DOSE EQUIVALENT OF A POST-EXPOSURE BAKE TEMPERATURE ERROR

1. RESULT

In a chemically amplified resist whose deprotection depends on the combination k(T) t Hᵐ alone, with acid concentration H proportional to dose and an Arrhenius rate coefficient k, a small bake temperature error δT prints the same pattern as a fractional dose error

(δE/E)eq = S δT, with S = Ea/(m kB T²).   (1)

A hotter bake acts as a higher dose. For a feature whose two edges have the same image log-slope ILS, the resulting linewidth error has the magnitude

|δCD| = 2 Ea |δT| / (m kB T² ILS).   (2)

Both formulas are of first order in δT. The dose equivalent also has a closed form for a finite error. With s = ln(Eeq/E),

s = Ea δT / [m kB T (T + δT)].   (3)

Here E is the nominal dose, Eeq the dose that would give the same result at the nominal bake temperature, T the nominal absolute bake temperature, T + δT the actual one, t the bake time, m the reaction order in acid, Ea the activation energy per molecule and kB the Boltzmann constant. The image log-slope is ILS = |d ln I/dx|, taken at the nominal edge, where I(x) is the image intensity relative to a clear field.

2. PREMISES

(a) Deprotection takes place during the bake alone. The temperature is uniform over the feature and constant during the time t.

(b) The local exposure is E I(x), and it produces the acid concentration H(x) = κ E I(x) with a constant κ. During the bake the acid neither moves nor disappears.

(c) The extent of deprotection at a point is a strictly increasing function of

Θ = k(T) t Hᵐ, with m > 0.   (4)

(d) The rate coefficient is k(T) = A exp(−Ea/(kB T)), with A and Ea independent of temperature.

(e) The developed edge lies where the extent of deprotection has a fixed threshold value. This value does not depend on the bake temperature.

(f) At each edge I is positive and twice continuously differentiable, with a slope that is not zero. The image does not depend on the dose or on the bake.

A rate law that satisfies (c) is first order in the protected fraction f:

df/dt = −k Hᵐ f, f(0) = 1.

Because k and H are constant in time, separation of variables gives ln f = −k Hᵐ t, so f = exp(−Θ). The deprotected fraction 1 − exp(−Θ) increases strictly with Θ. The proof below uses this monotonic dependence and not the particular function.

3. PROOF OF THE DOSE EQUIVALENT

Step 1: dose and rate coefficient form one variable. Inserting H = κ E I into (4) gives

Θ(x) = k t [κ E I(x)]ᵐ = t [κ I(x) E k^(1/m)]ᵐ.   (5)

The second form follows from k = [k^(1/m)]ᵐ. Dose and bake temperature therefore enter the whole profile Θ(x) through the single product E k^(1/m).

Step 2: equate the two products. The dose Eeq at temperature T reproduces the profile made by the dose E at temperature T + δT if

Eeq k(T)^(1/m) = E k(T + δT)^(1/m).

Taking logarithms,

s = ln(Eeq/E) = (1/m) ln[k(T + δT)/k(T)].   (6)

Step 3: insert the Arrhenius law. The prefactor A cancels in the ratio, and

s = [Ea/(m kB)] [1/T − 1/(T + δT)].

The difference of the reciprocals is δT/[T(T + δT)], which gives (3).

Step 4: linearise. Equation (3) can be written as

s = S δT / (1 + δT/T) = S δT − S δT²/T + ...

The fractional dose change is Eeq/E − 1 = exp(s) − 1 = s + s²/2 + ... Both expansions begin with S δT, which proves (1). The sign follows from Ea > 0 and m > 0: a positive δT gives a positive s.

The factor 1/m arises because a fractional change of dose changes Θ by m times that fraction, whereas a fractional change of k changes Θ by the same fraction. A higher reaction order in acid thus lowers the dose equivalent of a given temperature error, at fixed Ea and T.

4. PROOF OF THE LINEWIDTH FORMULA

Step 5: write the edge condition. By (c) and (e), the edge lies where Θ has a fixed value Θ*. Equation (5) then gives

E k^(1/m) I(xe) = (1/κ) (Θ*/t)^(1/m).

The right-hand side does not depend on temperature. At fixed dose, the logarithms of this condition at the temperatures T and T + δT differ by

ln I(xe + δx) − ln I(xe) = −s.   (7)

A hotter bake moves the edge to a point of lower intensity.

Step 6: solve for the edge displacement. Since d ln I/dx is not zero at the edge, the implicit function theorem gives one displacement δx near zero for each sufficiently small s. To first order,

δx = −s / (d ln I/dx).   (8)

Step 7: combine the two edges. Take a line in a positive-tone resist, where the deprotected region dissolves. The image is dark inside the line and brighter outside it. With x pointing to the right, d ln I/dx is +ILS(R) at the right edge and −ILS(L) at the left edge. Equation (8) gives

δx(R) = −s/ILS(R), δx(L) = +s/ILS(L).

The linewidth is the right edge position minus the left one, so

δCD = δx(R) − δx(L) = −s [1/ILS(R) + 1/ILS(L)].   (9)

For equal log-slopes this becomes δCD = −2s/ILS. A space has the opposite slopes at its edges, hence δCD = +2s/ILS. In both cases the magnitude is 2|s|/ILS, and inserting s = S δT to first order gives (2). The factor 2 counts the two edges.

Step 8: find the next term. For a mirror-symmetric line, let B be the second derivative of ln I at the edge. It has the same value at both edges. At the right edge, (7) expands to

ILS δx + B δx²/2 = −s.

Replacing δx in the quadratic term by its first-order value −s/ILS gives

δx = −s/ILS − B s²/(2 ILS³).

The left edge moves by the opposite amount, so through second order in s

δCD = −2s/ILS − B s²/ILS³.   (10)

The second term divided by the first is B s/(2 ILS²). This ratio measures the curvature error of the linear linewidth formula for a given image.

5. CONSEQUENCES FOR CORRECTION AND BUDGETS

Dose correction. If the actual bake temperature is T + δT, exposure with the dose

Ec = E exp(−s)   (11)

restores the nominal product E k^(1/m). By (5) it restores Θ at every x, and with it every edge. The correction factor contains neither the image nor the feature size, so one factor serves all features that share the same bake error. To first order the dose must change by the fraction −S δT, opposite in sign to the dose equivalent.

Process window. Let F denote focus, and let the image be I(x; F). For a given feature, the linewidth is a function of two variables:

CD = G(ln E + (1/m) ln k(T), F).   (12)

A bake error adds s to the first argument. The region of ln E and F in which the linewidth meets its limits is therefore displaced by −s along the ln E axis. Its width in ln E and its position in F do not change. The dose correction (11) recentres it without a focus adjustment.

Use of a dose slope. Equation (12) gives, to first order,

δCD = (∂CD/∂ln E) S δT.

A known slope of linewidth against ln E can therefore replace the log-slope in the budget.

Uniformity budget. Let the fractional dose error e and the temperature error δT vary from place to place with zero mean, standard deviations σe and σT, and covariance cov(e, δT). For a line with equal log-slopes, the first-order linewidth error is −(2/ILS)(e + S δT). Its variance is

σCD² = (2/ILS)² [σe² + S² σT² + 2 S cov(e, δT)].   (13)

For uncorrelated errors the covariance vanishes, and the dose and bake contributions add in quadrature. A negative covariance lowers the variance; a dose map built from (11) uses this term. With e = −S δT at every place, the bracket is zero.

6. TWO EXTENSIONS

Bake with ramps. Let the temperature follow T(τ) during the bake, with the acid still constant in time. The product k t in (4) is then replaced by K = ∫ k(T(τ)) dτ, and the steps above give s = (1/m) ln(K′/K), where K′ belongs to the disturbed temperature course. For a small error δT(τ), the Arrhenius law gives δk = k Ea δT/(kB T²), so to first order

s = (1/m) ∫ k [Ea δT/(kB T²)] dτ / ∫ k dτ.   (14)

The temperature error is weighted by k/T², taken at the momentary temperature. A constant T and a constant δT reduce (14) to (1).

Acid not proportional to dose. Let H = h(D) with the local exposure D = E I(x), where h is positive, differentiable and strictly increasing near the edge exposure. The edge condition becomes k t h(D*)ᵐ = Θ*, with D* the exposure at the edge. Differentiating its logarithm at fixed t gives

d ln k + m g d ln D* = 0, with g = d ln h/d ln D at D*.

For g > 0 the edge exposure falls by the fraction Ea δT/(m g kB T²). Dose and image enter through their product, so the same fraction is the dose equivalent. In (1) and (2), m is then replaced by m g. Three cases show the effect:

• Proportional acid, h = κD, has g = 1 and returns (1).

• Saturating acid generation, h = H₀[1 − exp(−cD)], has g = z/(exp(z) − 1) with z = cD*. Since exp(z) > 1 + z for z > 0, g is below 1, and the dose equivalent is larger than for proportional acid.

• A uniform base concentration Q that neutralises acid completely before the bake gives h = κD − Q for κD > Q. Then g = κD*/(κD* − Q) exceeds 1, and the dose equivalent is smaller.

These comparisons hold at equal Ea, m, T and δT.

7. NUMERICAL ILLUSTRATION

The system is a model of a positive-tone, low-activation-energy acetal resist, exposed at 248 nm and baked at 90 °C. The premises of section 2 apply, with proportional acid. The activation energy is assumed to be Ea = 0.6 eV and the reaction order in acid is assumed to be m = 1.5. The bake is too hot by δT = 0.5 K. The results belong to this model.

Image. The mask carries equal lines and spaces of pitch P = 360 nm. It is treated as thin and is illuminated coherently along the axis. The scalar image is in focus, and the lens is free of aberrations with numerical aperture 0.75. The resist leaves the lateral image unchanged.

A propagating diffraction order n leaves the mask at an angle whose sine is nλ/P. This sine is 0.689 for the first order, which is below the numerical aperture. For n = 2 the value nλ/P = 1.38 exceeds 1, so that order and all higher ones do not propagate. The image is therefore formed by the orders 0 and ±1. With x = 0 at the centre of a clear space of width P/2, the mask has the Fourier coefficients

c₀ = 1/2, c₁ = c₋₁ = (1/P) ∫ cos(2πx/P) dx = 1/π,

where the integral runs from −P/4 to P/4. The image is

I(x) = [1/2 + (2/π) cos(2πx/P)]².

The nominal dose places the edges at x = ±P/4, which makes the nominal linewidth P/2 = 180 nm. At x = P/4 the amplitude in the bracket is 1/2 and its derivative is −4/P. Since ln I is twice the logarithm of the amplitude there,

ILS = 2 (4/P)/(1/2) = 16/P = 0.0444 nm⁻¹.

Dose equivalent. The absolute bake temperature is T = 363.15 K. Equation (1) gives

S = Ea/(m kB T²) = 3.52 percent per kelvin,

and the error of 0.5 K acts as a dose increase of 1.76 percent.

Linewidth. Equation (2) gives

|δCD| = 2 S δT/ILS = P S δT/8 = 0.7919 nm.

The line becomes narrower because the hotter bake widens the dissolved space.

Check without linearisation. By (7), the new edge satisfies I(xe) = exp(−s)/4. On the branch of positive amplitude,

cos(2πxe/P) = (π/4)[exp(−s/2) − 1].

The line between adjacent spaces has the width CD = P − 2xe, hence

CD = P − (P/π) arccos{(π/4)[exp(−s/2) − 1]}.

With s from (3), the line narrows by 0.7874 nm. The linear formula exceeds this value by 0.58 percent. At the centre of the line the intensity is (1/2 − 2/π)² = 0.0187, below the edge intensity of 0.246, so the line remains intact.

δT is varied to both sides of zero in the plot of the linewidth CD, with Ea = 0.6 eV, m = 1.5, the nominal bake temperature of 90 °C and the pitch of 360 nm held fixed. The linear formula touches the full result at δT = 0 and lies below it on either side. It therefore overstates the narrowing by a hotter bake and understates the widening by a cooler one.

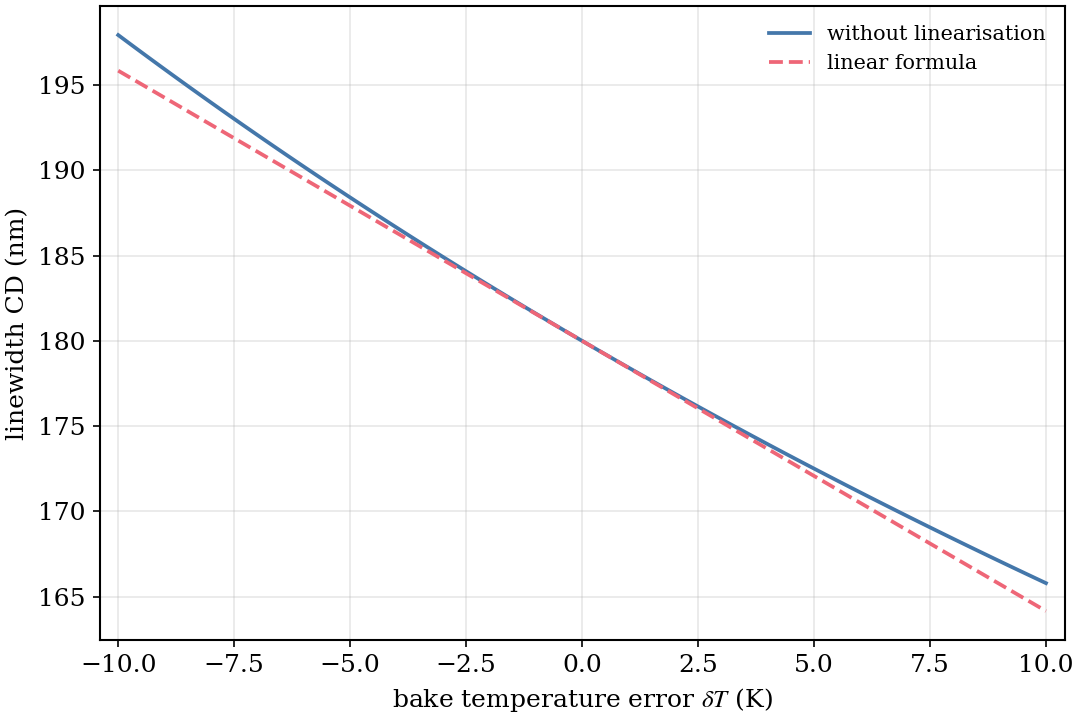

Correction. By (11), lowering the dose by 1.74 percent restores the linewidth of 180 nm at the actual bake temperature.